Dear colleague,

When gate and body of your n-channel transistor move together, $dV_{BS}=r\,dV_{GS}$, the usual subthreshold swing is
\begin{equation}
S_0=v_T\ln 10\;\frac{C_{ox}+C_d+C_{it}}{C_{ox}+rC_d},\qquad v_T=\frac{kT}{q}.
\end{equation}
It assumes that the current is $e^{\phi/v_T}$ times a constant, where $\phi$ is the surface potential referred to the source. I want to drop the word ``constant''.

My premises are a long channel, a uniformly doped p-type body, constant mobility, a small fixed drain bias, and an inversion charge too small to enter the charge balance. The interface traps follow the channel electrons. All capacitances are per area, taken at the operating point.

\textbf{Where the assumption enters.} Charge balance gives
\begin{equation}
C_{ox}(dV_{GS}-d\phi)=C_d(d\phi-dV_{BS})+C_{it}\,d\phi ,
\end{equation}
and therefore
\begin{equation}
a\equiv\frac{d\phi}{dV_{GS}}=\frac{C_{ox}+rC_d}{C_{ox}+C_d+C_{it}} .
\end{equation}
Setting $d\ln I=d\phi/v_T$ now yields $S_0$. But the current follows the inversion charge $Q_i$, which also depends on how thick the electron layer is.

\textbf{The correction.} The band bending is $\psi=\phi-V_{BS}$. In the depletion approximation the surface field is $F_s=2\psi/W$, with depletion width $W\propto\sqrt{\psi}$. To leading order in $v_T/\psi$ the potential is linear across the electron layer, so
\begin{equation}
Q_i\propto e^{\phi/v_T}\int_0^\infty e^{-F_sx/v_T}\,dx
=e^{\phi/v_T}\,\frac{v_T}{F_s}\propto\frac{e^{\phi/v_T}}{\sqrt{\psi}} .
\end{equation}
Since $d\psi=(a-r)\,dV_{GS}$,
\begin{equation}
\frac{d\ln I}{dV_{GS}}=\frac{a}{v_T}-\frac{a-r}{2\psi}.
\end{equation}
With $\delta=v_T/(2\psi)$ this becomes
\begin{equation}
S=v_T\ln 10\;\frac{C_{ox}+C_d+C_{it}}{C_{ox}+rC_d+\delta\,[(r-1)C_{ox}+rC_{it}]} .
\end{equation}
At $r=1$ without traps the correction vanishes, because the band bending does not change.

\textbf{Your fixed gate.} Here the swing is counted in body volts, $S_B=rS$ with $r\to\infty$:
\begin{equation}
S_B=v_T\ln 10\;\frac{C_{ox}+C_d+C_{it}}{C_d+\delta\,(C_{ox}+C_{it})} .
\end{equation}
Forward body bias lowers $\psi$, weakens the surface field and thickens the electron layer. The extra charge reduces the swing, and relative to $C_d$ the correction is $\delta$ multiplied by $(C_{ox}+C_{it})/C_d$.

For numbers, take a model device at 300 K and $V_{BS}=0$, with assumed values $\psi=0.7$ V, $W=100$ nm, $C_{it}/C_d=0.5$, and a gate insulator 5 nm thick of relative permittivity 3.9. The static dielectric constant of silicon is 11.7 (300 K, Ioffe Institute, compiled value). Then $C_{ox}/C_d=6.67$ and $\delta=0.0185$. The constant prefactor gives 486 mV per decade of current; the corrected formula gives 429 mV, a reduction of 11.7 percent.

As a check, I solved the charge balance at body voltages 10 mV either side of zero and integrated the electron density over the full parabolic potential. The resulting swing is 427 mV per decade.

With the gate driven and the body fixed ($r=0$), the same correction has the opposite sign: it raises the swing by 1.88 percent. If you extract $C_d/(C_{ox}+C_d+C_{it})$ from a body sweep of this model device using the constant prefactor, you will therefore overestimate it by 13.2 percent.

The correction turns from a slight increase of the swing into a much larger reduction as the body takes over the drive, and it passes through zero at $r=C_{ox}/(C_{ox}+C_{it})=$ 0.930. Plotted is the relative change $S/S_0-1$ against $r$ for the model device, with $C_{ox}/C_d=$ 6.67, $C_{it}/C_d=$ 0.5 and $\delta=$ 0.0185 held fixed.

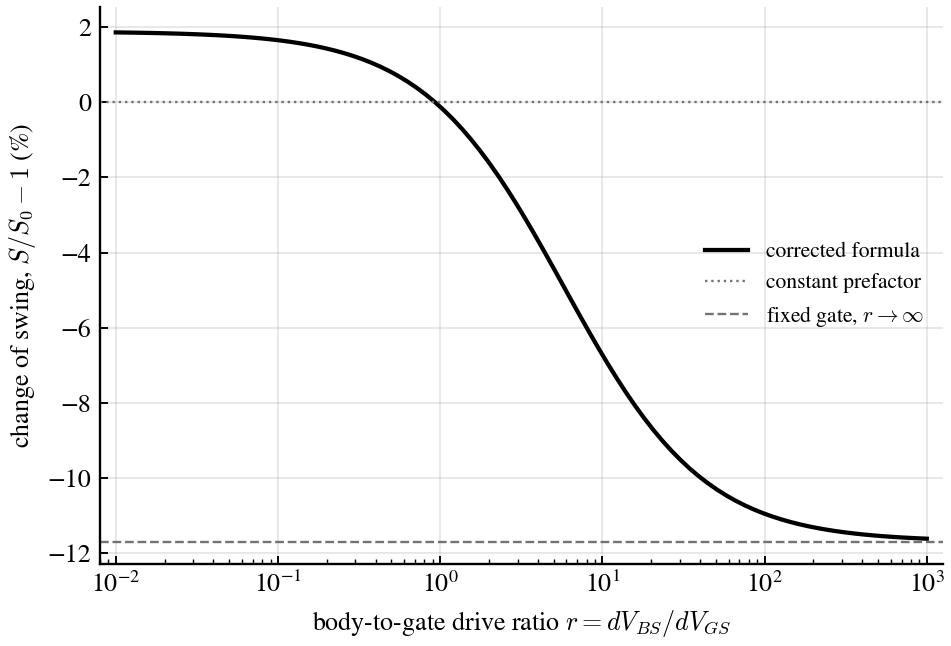

